# Advance of an interstitial front through saturable traps

## Statement

Silicon fills the half-space $x>0$ and contains immobile traps of uniform density $N_T$. Each trap captures one self-interstitial and never releases it. The plane $x=0$ is held at the free-interstitial concentration $C_s$ from $t=0$ on, and the silicon initially holds neither free nor trapped interstitials. The free interstitials have constant diffusivity $D_I$. Write

$$\varepsilon=\frac{C_s}{N_T},\qquad x_0(t)=\sqrt{\frac{2D_IC_st}{N_T}},\qquad t_a(x)=\frac{N_Tx^2}{2D_IC_s}.$$

**Result.** If capture is fast enough for free interstitials and empty traps not to coexist, a sharp front at $x_f(t)$ separates filled traps from empty ones. For $\varepsilon\ll1$,

$$x_f(t)\simeq x_0(t),$$

and the front reaches a marker at depth $x$ at the time $t_f\simeq t_a(x)$. More precisely,

$$t_a\le t_f\le t_a\left(1+\frac{\varepsilon}{3}\right).$$

Until $t_f$ the free-interstitial concentration at the marker is zero. Afterwards, to leading order in $\varepsilon$,

$$\frac{C(x,t)}{C_s}=1-\sqrt{\frac{t_a}{t}},\qquad \Theta(x,t)\equiv\int_0^tC(x,t')\,dt'=C_s\left(\sqrt t-\sqrt{t_a}\right)^2 .$$

The quantity $\Theta$ is called the exposure.

**Convention for the marker.** Boron is taken to diffuse through interstitials, with $D_B=D_B^*\,C/C^*$. Here $C^*$ is the equilibrium interstitial concentration and $D_B^*$ the boron diffusivity at $C=C^*$. Enhancement means $D_B>D_B^*$. The accumulated product of diffusivity and time is then $\int_0^t D_B\,dt'=D_B^*\Theta/C^*$. The marker is dilute and consumes no interstitials.

## A carbon-rich layer in front of a boron base

The model assigns one trap to each carbon atom. A layer with 10¹⁹ cm$^{-3}$ of carbon begins at $x=0$, on the side of the interstitial source, and extends through a boron base at a depth of 50 nm. The assumed interstitial diffusivity is 10⁻⁹ cm$^2$/s and the assumed source concentration is 10¹⁵ cm$^{-3}$. These inputs give $\varepsilon=$ 1.00 × 10⁻⁴ and

$$t_a=\frac{N_Tx^2}{2D_IC_s},\quad\text{that is,}$$

125 s. The relative delay of the front beyond $t_a$ is at most $\varepsilon/3=$ 3.33 × 10⁻⁵.

The table compares the base behind carbon with the same base in trap-free silicon. Without traps the concentration is $C=C_s\,\mathrm{erfc}\!\left(x/2\sqrt{D_It}\right)$, and inserting $t_a$ turns the argument into $\sqrt{\varepsilon t_a/2t}$. The columns with traps use the leading order in $\varepsilon$.

| $t/t_a$ | $t$ (s) | $C/C_s$ with traps | $\Theta/(C_st)$ with traps | $C/C_s$ without traps |
|---|---|---|---|---|
| 1/2 | 62.5 | 0 | 0 | 0.989 |
| 1 | 125 | 0 | 0 | 0.992 |
| 2 | 250 | 0.293 | 0.0858 | 0.994 |
| 4 | 500 | 1/2 | 1/4 | 0.996 |

Doubling the depth of the base multiplies the arrival time by four. Doubling the carbon concentration doubles it. These times belong to the model with its assumed parameters.

The plot below shows the exposure $\Theta/C_s$ of the base at 50 nm without traps and, to leading order in $\varepsilon$, for the carbon concentration of the layer, half of it and twice it, with $D_I=$ 10⁻⁹ cm$^2$/s and $C_s=$ 10¹⁵ cm$^{-3}$ held fixed. Without traps the exposure grows almost in proportion to time from the start. With traps it stays at zero until the front arrives and then rises gradually, and more carbon makes it start later and remain smaller.

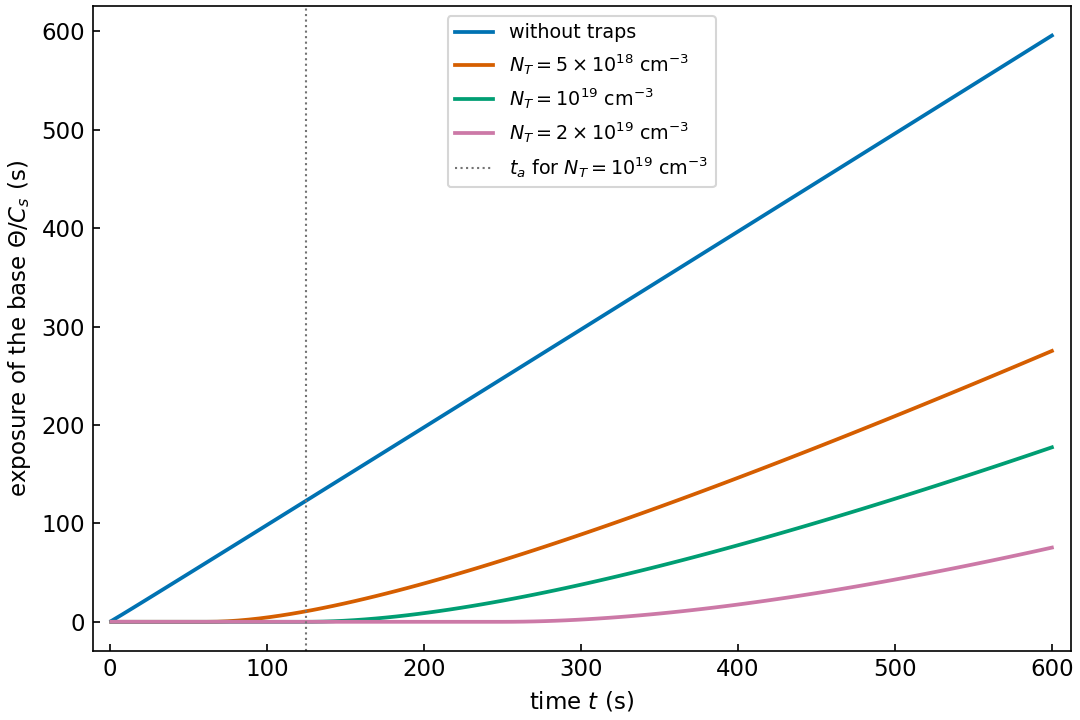

## First derivation: the moving-boundary problem

**Equations.** Behind the front all traps are full, so free interstitials diffuse without loss:

$$\frac{\partial C}{\partial t}=D_I\frac{\partial^2C}{\partial x^2},\qquad 0<x<x_f(t),\qquad C(0,t)=C_s,\qquad C(x_f,t)=0 .$$

While the front advances by $dx_f$, it fills $N_T\,dx_f$ traps per unit area. The interstitials for this arrive by diffusion from the left, and none pass on to the right. Hence

$$N_T\frac{dx_f}{dt}=-D_I\left.\frac{\partial C}{\partial x}\right|_{x=x_f^-},\qquad x_f(0)=0 .$$

**Similarity solution.** Put $C=F(\eta)$ with $\eta=x/(2\sqrt{D_It})$. Then

$$\frac{\partial C}{\partial t}=-\frac{\eta}{2t}F',\qquad D_I\frac{\partial^2C}{\partial x^2}=\frac{1}{4t}F'',$$

so the diffusion equation becomes $F''+2\eta F'=0$. Its solutions are a constant plus a multiple of $\mathrm{erf}\,\eta$. The condition $C(x_f,t)=0$ requires a fixed value of $\eta$ at the front, called $\beta$. Thus

$$x_f=2\beta\sqrt{D_It},\qquad C=C_s\left[1-\frac{\mathrm{erf}\!\left(x/2\sqrt{D_It}\right)}{\mathrm{erf}\,\beta}\right].$$

**Equation for the front constant.** The two sides of the flux balance are

$$N_T\frac{dx_f}{dt}=N_T\beta\sqrt{\frac{D_I}{t}},\qquad -D_I\left.\frac{\partial C}{\partial x}\right|_{x_f^-}=C_s\sqrt{\frac{D_I}{\pi t}}\,\frac{e^{-\beta^2}}{\mathrm{erf}\,\beta}.$$

Equating them gives

$$\sqrt\pi\,\beta\,e^{\beta^2}\mathrm{erf}\,\beta=\varepsilon .$$

The left side rises from zero without bound as $\beta$ grows from zero, so there is one positive root for each $\varepsilon$.

**Bounds on the root.** Let $y=2\beta^2$. The power series of $e^{\beta^2}\mathrm{erf}\,\beta$ turns the equation into

$$\varepsilon=\sum_{n=0}^{\infty}\frac{y^{\,n+1}}{(2n+1)!!}=y+\frac{y^2}{3}+\frac{y^3}{15}+\cdots .$$

All terms are positive, so $y\le\varepsilon$. Since $(2n+1)!!\ge3^n$, comparison with a geometric series gives, for $y<3$,

$$\varepsilon\le\frac{y}{1-y/3},\qquad\text{hence}\qquad y\ge\frac{\varepsilon}{1+\varepsilon/3}.$$

The last inequality also holds for $y\ge3$, because its right side is less than 3. Together,

$$\frac{\varepsilon}{1+\varepsilon/3}\le y\le\varepsilon .$$

**Front and arrival time.** From $x_f^2=4\beta^2D_It=2yD_It$ the front reaches depth $x$ at $t_f=x^2/(2yD_I)$. The bounds on $y$ give

$$\frac{N_Tx^2}{2D_IC_s}\le t_f\le\frac{N_Tx^2}{2D_IC_s}\left(1+\frac{\varepsilon}{3}\right).$$

As $\varepsilon\to0$, $y/\varepsilon\to1$ and therefore $x_f/x_0\to1$. This proves the result.

**Concentration at the marker.** For $0\le s\le1$ the error function is concave on $[0,\beta]$, so $\mathrm{erf}(\beta s)\ge s\,\mathrm{erf}\,\beta$. With $s=x/x_f$ this gives $C\le C_s(1-x/x_f)$. Equality is approached as $\beta\to0$. Because $x_f\le x_0$, a marker behind the front satisfies

$$C(x,t)\le C_s\left(1-\sqrt{\frac{t_a}{t}}\right).$$

Let $\sigma=C_s/C^*$ be the supersaturation at the source, with $\sigma>1$. Then $D_B/D_B^*=\sigma C/C_s$ can exceed 1 only if

$$t>\frac{t_a}{(1-1/\sigma)^2}.$$

For an assumed $\sigma=$ 100 and the layer above, this time is 127.5 s. Enhancement thus begins after the front has reached $x$, when the free concentration there has risen past $C^*$.

## Second derivation: the exposure equation

This route uses neither a concentration profile nor a flux balance at the front. It follows the time integral of the concentration.

**Equations.** Let $S(x,t)$ be the density of filled traps and $k$ the capture coefficient, a volume per time. Then

$$\frac{\partial C}{\partial t}=D_I\frac{\partial^2C}{\partial x^2}-\frac{\partial S}{\partial t},\qquad \frac{\partial S}{\partial t}=kC(N_T-S).$$

The second equation integrates at each depth to

$$S=N_T\left(1-e^{-k\Theta}\right).$$

Integrating the first equation over time, with $C=S=0$ initially, gives

$$D_I\frac{\partial^2\Theta}{\partial x^2}=C+S,\qquad \Theta(0,t)=C_st,\qquad \Theta\to0\ \text{as}\ x\to\infty .$$

**Fast capture.** Let $k\to\infty$. Then $S=N_T$ wherever $\Theta>0$, and $S=0$ wherever $\Theta=0$. Since $C+S\ge0$, $\Theta$ is convex in $x$; since it also tends to zero, it cannot rise with depth. Where it is positive its second derivative is at least $N_T/D_I$, which rules out a positive tail reaching to infinity. Hence $\Theta$ vanishes from some finite depth onward, and that depth is the front $x_f$.

The maximum principle for diffusion with a sink gives $0\le C\le C_s$. Therefore, for $0<x<x_f$,

$$N_T\le D_I\frac{\partial^2\Theta}{\partial x^2}\le N_T+C_s .$$

The second derivative is bounded, so $\partial\Theta/\partial x$ is continuous, and both $\Theta$ and $\partial\Theta/\partial x$ vanish at $x_f$. Two integrations from $x_f$ back to $x$ yield

$$\frac{N_T}{2}(x_f-x)^2\le D_I\Theta(x,t)\le\frac{N_T+C_s}{2}(x_f-x)^2 .$$

**Front and arrival time.** At $x=0$ the middle term equals $D_IC_st$. Solving for $x_f$,

$$\sqrt{\frac{2D_IC_st}{N_T+C_s}}\le x_f\le\sqrt{\frac{2D_IC_st}{N_T}} .$$

The ratio of the two bounds is $\sqrt{1+\varepsilon}$, which tends to 1 as $\varepsilon\to0$. Hence $x_f\simeq x_0$ and $t_f\simeq t_a$, which proves the result a second time. At fixed $x$ the bounds read $t_a\le t_f\le t_a(1+\varepsilon)$.

**Exposure of the marker.** In the same limit,

$$\Theta=\frac{N_T}{2D_I}(x_0-x)^2=C_s\left(\sqrt t-\sqrt{t_a}\right)^2,\qquad x<x_0 .$$

Its time derivative is $C_s(1-\sqrt{t_a/t})$, in agreement with the limit of the first derivation.

### Exposure ahead of the front at finite capture rate

At finite $k$ some interstitials pass empty traps. The exposure equation bounds their effect for any $\varepsilon$.

**Comparison.** Let $\Theta_0$ solve the equation without the free interstitials,

$$D_I\Theta_0''=N_T\left(1-e^{-k\Theta_0}\right),$$

with the same values at $x=0$ and at infinity; primes here denote $\partial/\partial x$. Suppose $\Theta-\Theta_0$ had a positive maximum. At that point

$$D_I(\Theta-\Theta_0)''=C+N_T\left(e^{-k\Theta_0}-e^{-k\Theta}\right)>0,$$

which contradicts a maximum. So $\Theta\le\Theta_0$ everywhere.

**First integral.** Define $\lambda=\sqrt{D_I/(kN_T)}$, $\xi=x/\lambda$, $u=k\Theta_0$ and $u_0=kC_st$. Then $d^2u/d\xi^2=1-e^{-u}$. Multiplying by $du/d\xi$ and integrating from infinity gives

$$\frac{du}{d\xi}=-\sqrt{2\left(u-1+e^{-u}\right)} .$$

The inequality $e^u\le(2+u)/(2-u)$ for $0\le u<2$ implies $u-1+e^{-u}\ge u^2/(2+u)$. For $u\ge2$ the latter follows directly from $(2+u)e^{-u}>0\ge2-u$. Hence

$$\xi\le\int_u^{u_0}\frac{1}{v}\sqrt{\frac{2+v}{2}}\,dv=G(u_0)-G(u),$$

$$G(u)=2w+\ln\frac{w-1}{w+1},\qquad w=\sqrt{1+\frac u2}.$$

**Closed bound.** The logarithm is negative, so $G(u_0)\le\sqrt{4+2u_0}$. Also $w\ge1$, so $G(u)\ge2+\ln[(w-1)/(w+1)]$. Since $2u_0=x_0^2/\lambda^2$, these give

$$\frac{w-1}{w+1}\le e^{-q},\qquad q=2+\frac x\lambda-\sqrt{4+\frac{x_0^2}{\lambda^2}} .$$

For $x\ge x_0>0$, $q$ is positive. Solving for $w$ and using $u=2(w^2-1)$,

$$k\Theta(x,t)\le\frac{2}{\sinh^2(q/2)} .$$

The time average of $D_B/D_B^*$ up to $t$ is $\sigma\Theta/(C_st)$. It is therefore at most

$$\frac{4\sigma\lambda^2}{x_0^2\,\sinh^2(q/2)} .$$

**Values for the layer.** Take the diffusion-limited capture law $k=4\pi r_cD_I$ with an assumed capture radius $r_c$ of 0.5 nm. Then $\lambda=(4\pi r_cN_T)^{-1/2}$ is 3.99 nm. With the assumed $\sigma$ above, the average of $D_B/D_B^*$ at the base is at most 0.0885 up to $t_a/2$ and at most 2.28 up to $t_a$. The first bound is below 1, so up to $t_a/2$ the base accumulates less diffusion than at the equilibrium interstitial concentration. The second is less than a tenth of the source value $\sigma$.

## What each route assumes

**Both routes** assume one-dimensional transport, constant $D_I$, uniform immobile traps of capacity one, no release, no initial interstitials, and no generation or other sink inside the silicon. Both obtain $x_f\simeq x_0$ from $\varepsilon\ll1$.

**The first route** also assumes from the outset:

- a sharp front with $C=0$ on it;
- a source that stays constant, since the similarity form makes $C(0,t)$ independent of time.

In return it gives the concentration profile and the tighter delay bound $\varepsilon/3$.

**The second route** also assumes:

- the capture law $\partial S/\partial t=kC(N_T-S)$;
- the limit $k\to\infty$ for the position of the front, but not for the bound on exposure ahead of it.

Its derivation of the front does not need a constant source. If the source concentration $C_s(t)$ varies but stays between zero and a maximum $C_m$, the boundary value becomes $\Theta(0,t)=\int_0^tC_s\,dt'$, and $C\le C_m$. The same two integrations give, for $C_m\ll N_T$,

$$x_f\simeq\sqrt{\frac{2D_I}{N_T}\int_0^tC_s(t')\,dt'} .$$

A decaying source therefore brings the front to the base only if its time integral reaches $N_Tx^2/(2D_I)$, to leading order in $C_m/N_T$.